\section{Inferring the elastic constants of germanium from one [110] fin}

A long germanium fin runs along [110] on a (001) wafer, so its sidewalls face $[1\bar10]$ and its top faces [001]. It carries a longitudinal compression of 1 GPa. Three normal strains are read: along the length, across the width and up the height. From these readings we infer the three cubic stiffnesses $C_{11}$, $C_{12}$ and $C_{44}$, together with their errors. The same readings give the Young's modulus of the fin and its two unequal Poisson ratios.

\subsection{The data and the task}

Stress is positive in tension and strain is positive in extension. The readings below were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lll}
Quantity & Direction & Reading \\ \hline
Stress $\sigma$ & [110] & $-1$ GPa \\
Length strain $\varepsilon_L$ & [110] & $-0.731\,\%$ \\
Width strain $\varepsilon_W$ & $[1\bar10]$ & $0.022\,\%$ \\
Height strain $\varepsilon_H$ & [001] & $0.266\,\%$
\end{tabular}
\end{center}

Each strain has a standard error $u$ of 0.005 percentage points. The stress has a relative standard error $r$ of 1\,\%. The four errors are independent.

The task has three parts:
\begin{enumerate}
\item Find $C_{11}$, $C_{12}$ and $C_{44}$ with their standard errors.
\item Find how a misaligned fin or a stressed sidewall would bias them.
\item Predict the response of a [100] fin made of the same crystal.
\end{enumerate}

The model rests on four premises. The crystal is cubic and linearly elastic. Strains are small and are measured from the unstressed state. Stress is uniform in the part of the fin that is read. Its only nonzero component there is the longitudinal one, so the sidewalls and the top are free of traction.

\subsection{From stress to the three strains}

Let $x$, $y$ and $z$ lie along the cube axes [100], [010] and [001]. The compliances $S_{ij}$ are defined by
\begin{equation}
\begin{aligned}
\varepsilon_{xx}&=S_{11}\sigma_{xx}+S_{12}(\sigma_{yy}+\sigma_{zz}),\\
2\varepsilon_{xy}&=S_{44}\sigma_{xy},
\end{aligned}
\end{equation}
and by the relations that follow on permuting the axes. Here $\varepsilon_{xy}$ is the tensor shear strain, which is half the engineering shear strain.

It pays to treat a fin at any angle $\alpha$ from [100] in the wafer plane. The [110] fin is then the case $\alpha=\pi/4$, and the other angles will serve later. A uniaxial stress $\sigma$ along the fin has the cube-axis components
\begin{equation}
\sigma_{xx}=\sigma\cos^2\alpha,\quad
\sigma_{yy}=\sigma\sin^2\alpha,\quad
\sigma_{xy}=\tfrac12\sigma\sin2\alpha ,
\end{equation}
while all components with an index $z$ vanish. Hooke's law gives
\begin{equation}
\begin{aligned}
\varepsilon_{xx}+\varepsilon_{yy}&=(S_{11}+S_{12})\sigma,\\
\varepsilon_{xx}-\varepsilon_{yy}&=(S_{11}-S_{12})\sigma\cos2\alpha,\\
2\varepsilon_{xy}&=\tfrac12S_{44}\sigma\sin2\alpha,\\
\varepsilon_{zz}&=S_{12}\sigma .
\end{aligned}
\end{equation}

The strains along and across the fin are the projections of this tensor on the fin axes:
\begin{equation}
\begin{aligned}
\varepsilon_L&=\varepsilon_{xx}\cos^2\alpha+\varepsilon_{yy}\sin^2\alpha+\varepsilon_{xy}\sin2\alpha,\\
\varepsilon_W&=\varepsilon_{xx}\sin^2\alpha+\varepsilon_{yy}\cos^2\alpha-\varepsilon_{xy}\sin2\alpha .
\end{aligned}
\end{equation}
Their sum and difference are simpler than the strains themselves:
\begin{equation}
\begin{aligned}
\varepsilon_L+\varepsilon_W&=(S_{11}+S_{12})\sigma,\\
\varepsilon_L-\varepsilon_W&=\left[(S_{11}-S_{12})\cos^22\alpha+\tfrac12S_{44}\sin^22\alpha\right]\sigma,\\
\varepsilon_H&=S_{12}\sigma .
\end{aligned}
\label{eq:angle}
\end{equation}
The angle enters the difference alone. The sum and the height strain are the same for every fin direction in the plane.

\subsection{Young's modulus and the two Poisson ratios}

At $\alpha=\pi/4$ the difference becomes $\tfrac12S_{44}\sigma$. Half the sum plus half the difference gives $\varepsilon_L$, and with $E=\sigma/\varepsilon_L$
\begin{equation}
\frac1E=\frac12\left(S_{11}+S_{12}+\frac{S_{44}}2\right).
\end{equation}
A Poisson ratio is minus a transverse strain divided by the length strain. Towards the sidewall and towards the top, respectively,
\begin{equation}
\begin{aligned}
\nu_W&=-\frac E2\left(S_{11}+S_{12}-\frac{S_{44}}2\right),\\
\nu_H&=-E\,S_{12}.
\end{aligned}
\end{equation}
Subtracting them shows what makes them unequal:
\begin{equation}
\nu_H-\nu_W=\frac E2\left(S_{11}-S_{12}-\frac{S_{44}}2\right).
\end{equation}
The bracket vanishes for an elastically isotropic solid, and the two ratios then coincide.

These three fin constants follow from the readings without any inversion:
\begin{equation}
E=\frac{\sigma}{\varepsilon_L},\qquad
\nu_W=-\frac{\varepsilon_W}{\varepsilon_L},\qquad
\nu_H=-\frac{\varepsilon_H}{\varepsilon_L}.
\end{equation}
The data give $E=136.8$ GPa, $\nu_W=0.030$ and $\nu_H=0.364$. Under this compression the fin grows in height by a relative amount 12 times its relative growth in width. A single Poisson ratio cannot describe both changes.

\subsection{Inverting for the compliances}

The three relations for $\alpha=\pi/4$ are linear in the compliances. The height reading gives $S_{12}$, the sum then gives $S_{11}$, and the difference gives $S_{44}$:
\begin{equation}
\begin{aligned}
S_{11}&=\frac{\varepsilon_L+\varepsilon_W-\varepsilon_H}{\sigma},\\
S_{12}&=\frac{\varepsilon_H}{\sigma},\\
S_{44}&=\frac{2(\varepsilon_L-\varepsilon_W)}{\sigma}.
\end{aligned}
\end{equation}
The results are $S_{11}=9.75$, $S_{12}=-2.66$ and $S_{44}=15.06$, all in TPa$^{-1}$.

The width reading is indispensable even though it is the smallest of the three. Suppose it were missing. Raising $S_{11}$ by some amount $d$ and lowering $S_{44}$ by $2d$ would leave both $\varepsilon_L$ and $\varepsilon_H$ unchanged, so those two readings could not separate the two compliances. The same change shifts $\varepsilon_W$ by $d\,\sigma$, and this is how the width reading resolves them.

\subsection{From compliances to stiffnesses}

Two simple loads connect the compliances to the stiffnesses. Under equal normal stresses on all three cube axes, the normal strains are equal too, and the ratio of stress to strain is $C_{11}+2C_{12}$. Under opposite normal stresses on $x$ and $y$, with none on $z$, the strains are opposite as well, and the ratio is $C_{11}-C_{12}$. Hence
\begin{equation}
\begin{aligned}
A&\equiv C_{11}+2C_{12}=\frac1{S_{11}+2S_{12}},\\
B&\equiv C_{11}-C_{12}=\frac1{S_{11}-S_{12}},\\
C_{44}&=\frac1{S_{44}}.
\end{aligned}
\end{equation}

Each of these moduli belongs to one combination of readings. Define
\begin{equation}
\begin{aligned}
v&=\varepsilon_L+\varepsilon_W+\varepsilon_H,\\
p&=\varepsilon_L+\varepsilon_W-2\varepsilon_H,\\
q&=\varepsilon_L-\varepsilon_W .
\end{aligned}
\end{equation}
Insertion of the compliances gives
\begin{equation}
A=\frac{\sigma}{v},\qquad B=\frac{\sigma}{p},\qquad C_{44}=\frac{\sigma}{2q}.
\label{eq:moduli}
\end{equation}
The first combination is the relative volume change to first order in strain. The two remaining stiffnesses follow from
\begin{equation}
C_{11}=\frac{A+2B}{3},\qquad C_{12}=\frac{A-B}{3}.
\end{equation}

The combinations are $v=-0.443\,\%$, $p=-1.241\,\%$ and $q=-0.753\,\%$. They yield $A=225.7$ GPa and $B=80.6$ GPa, and therefore
\begin{equation}
\begin{aligned}
C_{11}&=129.0\ \text{GPa},\\
C_{12}&=48.4\ \text{GPa},\\
C_{44}&=66.4\ \text{GPa}.
\end{aligned}
\end{equation}

\subsection{How the reading errors carry through}

To first order in the errors, a quantity $f$ computed from the four independent readings has the variance
\begin{equation}
(\delta f)^2=u^2\sum_{i=L,W,H}\left(\frac{\partial f}{\partial\varepsilon_i}\right)^2
+r^2\sigma^2\left(\frac{\partial f}{\partial\sigma}\right)^2 .
\label{eq:var}
\end{equation}

Start with the fin constants. The stress cancels from both Poisson ratios, so its error does not reach them. Differentiation gives
\begin{equation}
\begin{aligned}
\frac{\delta E}{E}&=\sqrt{r^2+\frac{u^2}{\varepsilon_L^2}},\\
\delta\nu_k&=\frac{u}{|\varepsilon_L|}\sqrt{1+\nu_k^2},\qquad k=W,H .
\end{aligned}
\end{equation}
The standard errors are 1.7 GPa for $E$, 0.0068 for $\nu_W$ and 0.0073 for $\nu_H$. The absolute errors of the two ratios are similar, but relative to its value $\nu_W$ is uncertain by 23\,\% and $\nu_H$ by 2.0\,\%. The small sidewall ratio is the least certain of the fin constants in relative terms.

Now take the stiffnesses. The strain coefficients in $v$, $p$ and $q$ form the vectors $(1,1,1)$, $(1,1,-2)$ and $(1,-1,0)$, which are mutually orthogonal. With equal and independent strain errors, the errors of $v$, $p$ and $q$ are therefore uncorrelated. Their variances are $3u^2$, $6u^2$ and $2u^2$, the squared lengths of the vectors times $u^2$. The strain errors alone give $A$ and $B$ the standard errors
\begin{equation}
s_A=\frac{\sqrt3\,u}{|v|}A,\qquad s_B=\frac{\sqrt6\,u}{|p|}B .
\end{equation}
A stress error multiplies every stiffness by the same factor. Adding the independent parts in quadrature gives
\begin{equation}
\begin{aligned}
(\delta C_{11})^2&=\frac{s_A^2+4s_B^2}{9}+r^2C_{11}^2,\\
(\delta C_{12})^2&=\frac{s_A^2+s_B^2}{9}+r^2C_{12}^2,\\
(\delta C_{44})^2&=C_{44}^2\left(\frac{2u^2}{q^2}+r^2\right).
\end{aligned}
\end{equation}
The standard errors are 2.0 GPa for $C_{11}$, 1.6 GPa for $C_{12}$ and 0.9 GPa for $C_{44}$.

The formulas show where a better reading would help. Here $s_A=4.4$ GPa and $s_B=0.8$ GPa, so $A$ contributes more than $B$ to the strain part of both $\delta C_{11}$ and $\delta C_{12}$. The cause lies in $v$: the fin shortens while it grows sideways and upwards, and these strains partly cancel in the sum. The fixed reading error then weighs on a smaller number.

The errors of $C_{11}$ and $C_{12}$ are correlated, because both contain $A$, $B$ and $\sigma$. Their correlation coefficient is
\begin{equation}
\rho=\frac{(s_A^2-2s_B^2)/9+r^2C_{11}C_{12}}{\delta C_{11}\,\delta C_{12}}=0.83.
\end{equation}
An error estimate for a quantity that contains both stiffnesses has to include this correlation. Applying Eq.~(\ref{eq:var}) directly to the readings does so automatically.

\subsection{Two errors that repetition does not remove}

\textbf{Misalignment.} Let the fin, and with it the axes of the length and width readings, be turned by a small angle $\varphi$ from [110] in the wafer plane. Put $\alpha=\pi/4+\varphi$ in Eq.~(\ref{eq:angle}). The combinations $v$ and $p$ do not change, so $C_{11}$ and $C_{12}$ are unaffected. The difference becomes
\begin{equation}
q=p\sin^22\varphi+\frac{\sigma}{2C_{44}}\cos^22\varphi,
\end{equation}
because $(S_{11}-S_{12})\sigma=p$. Solving for the stiffness gives
\begin{equation}
C_{44}=\frac{\sigma\cos^22\varphi}{2\,(q-p\sin^22\varphi)} .
\end{equation}
For an assumed misalignment of 2 degrees, the corrected value is 66.6 GPa. The correction of 0.21 GPa is smaller than the standard error of $C_{44}$. For small $\varphi$ it grows as $\varphi^2$, so its sign does not depend on the sense of the rotation.

\textbf{Sidewall stress.} Let a liner or gate leave a uniform normal stress $\tau$ along $[1\bar10]$, in addition to $\sigma$. A quarter turn about [001] leaves the elastic constants of a cubic crystal unchanged and exchanges the length and width axes. The response to $\tau$ is therefore the response to $\sigma$ with $L$ and $W$ exchanged. Superposition gives
\begin{equation}
v=\frac{\sigma+\tau}{A},\qquad
p=\frac{\sigma+\tau}{B},\qquad
q=\frac{\sigma-\tau}{2C_{44}} .
\end{equation}
With $\eta=\tau/\sigma$, the values inferred from Eq.~(\ref{eq:moduli}) have to be corrected by
\begin{equation}
\begin{aligned}
C_{11}&\to(1+\eta)C_{11},\\
C_{12}&\to(1+\eta)C_{12},\\
C_{44}&\to(1-\eta)C_{44}.
\end{aligned}
\end{equation}
An assumed sidewall compression of 20 MPa would change $C_{11}$ to 131.5 GPa and $C_{44}$ to 65.1 GPa. Both shifts exceed the respective standard errors. The three strains cannot reveal such a stress by themselves: three readings determine three stiffnesses, and no reading is left over for $\tau$. It has to be bounded by separate information.

\subsection{Predicting a [100] fin}

At $\alpha=0$, Eq.~(\ref{eq:angle}) gives $\varepsilon_L=S_{11}\sigma$ and $\varepsilon_W=\varepsilon_H=S_{12}\sigma$. A [100] fin thus has one Poisson ratio for both transverse directions. With $g=\varepsilon_L+\varepsilon_W-\varepsilon_H$ formed from the [110] readings,
\begin{equation}
E_{100}=\frac{\sigma}{g},\qquad
\nu_{100}=-\frac{\varepsilon_H}{g}.
\end{equation}
Equation~(\ref{eq:var}) supplies the errors:
\begin{equation}
\begin{aligned}
\frac{\delta E_{100}}{E_{100}}&=\sqrt{r^2+\frac{3u^2}{g^2}},\\
\delta\nu_{100}&=\frac{u}{|g|}\sqrt{(1-\nu_{100})^2+2\nu_{100}^2}.
\end{aligned}
\end{equation}
The prediction is $E_{100}=102.6\pm1.4$ GPa and $\nu_{100}=0.273\pm0.004$. At equal longitudinal stress, the [100] fin strains 1.33 times as much along its length as the [110] fin.

How do the two Poisson ratios separate as the fin turns from [100] to [110]? The figure shows $\nu_W$ and $\nu_H$ against the fin angle $\alpha$, from Eq.~(\ref{eq:angle}) with the inferred compliances held at $S_{11}=9.75$, $S_{12}=-2.66$ and $S_{44}=15.06$ TPa$^{-1}$. From their common value of 0.273 at [100], $\nu_W$ falls to 0.030 and $\nu_H$ rises to 0.364 at [110], where they lie furthest apart; beyond it they approach each other again and meet at [010].

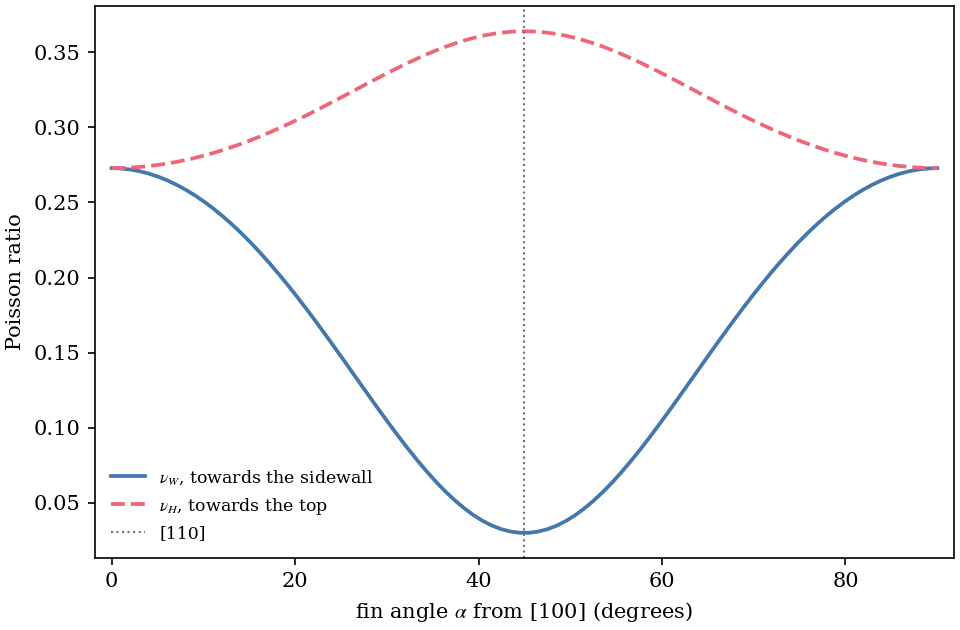

\subsection{Comparison with compiled constants}

Compiled stiffnesses of germanium (R\aa sander 2015) provide a comparison. To obtain the fin constants from them, write the strains as $\varepsilon_L=v/3+p/6+q/2$, $\varepsilon_W=v/3+p/6-q/2$ and $\varepsilon_H=(v-p)/3$. With Eq.~(\ref{eq:moduli}),
\begin{equation}
\begin{aligned}
\frac1E&=\frac1{3A}+\frac1{6B}+\frac1{4C_{44}},\\
\nu_W&=-E\left(\frac1{3A}+\frac1{6B}-\frac1{4C_{44}}\right),\\
\nu_H&=\frac E3\left(\frac1B-\frac1A\right).
\end{aligned}
\end{equation}

\begin{center}
\begin{tabular}{lll}
Quantity & Inferred from the readings & From compiled stiffnesses \\ \hline
$C_{11}$ (GPa) & $129.0\pm2.0$ & 129 \\
$C_{12}$ (GPa) & $48.4\pm1.6$ & 48 \\
$C_{44}$ (GPa) & $66.4\pm0.9$ & 67 \\
$E$ (GPa) & $136.8\pm1.7$ & 137.5 \\
$\nu_W$ & $0.030\pm0.007$ & 0.026 \\
$\nu_H$ & $0.364\pm0.007$ & 0.362
\end{tabular}
\end{center}

Every inferred value lies within one standard error of its counterpart. The inferred column describes the model fin of the exercise; the right-hand column gives the constants of a germanium [110] fin that follow from the compiled stiffnesses under the stated premises.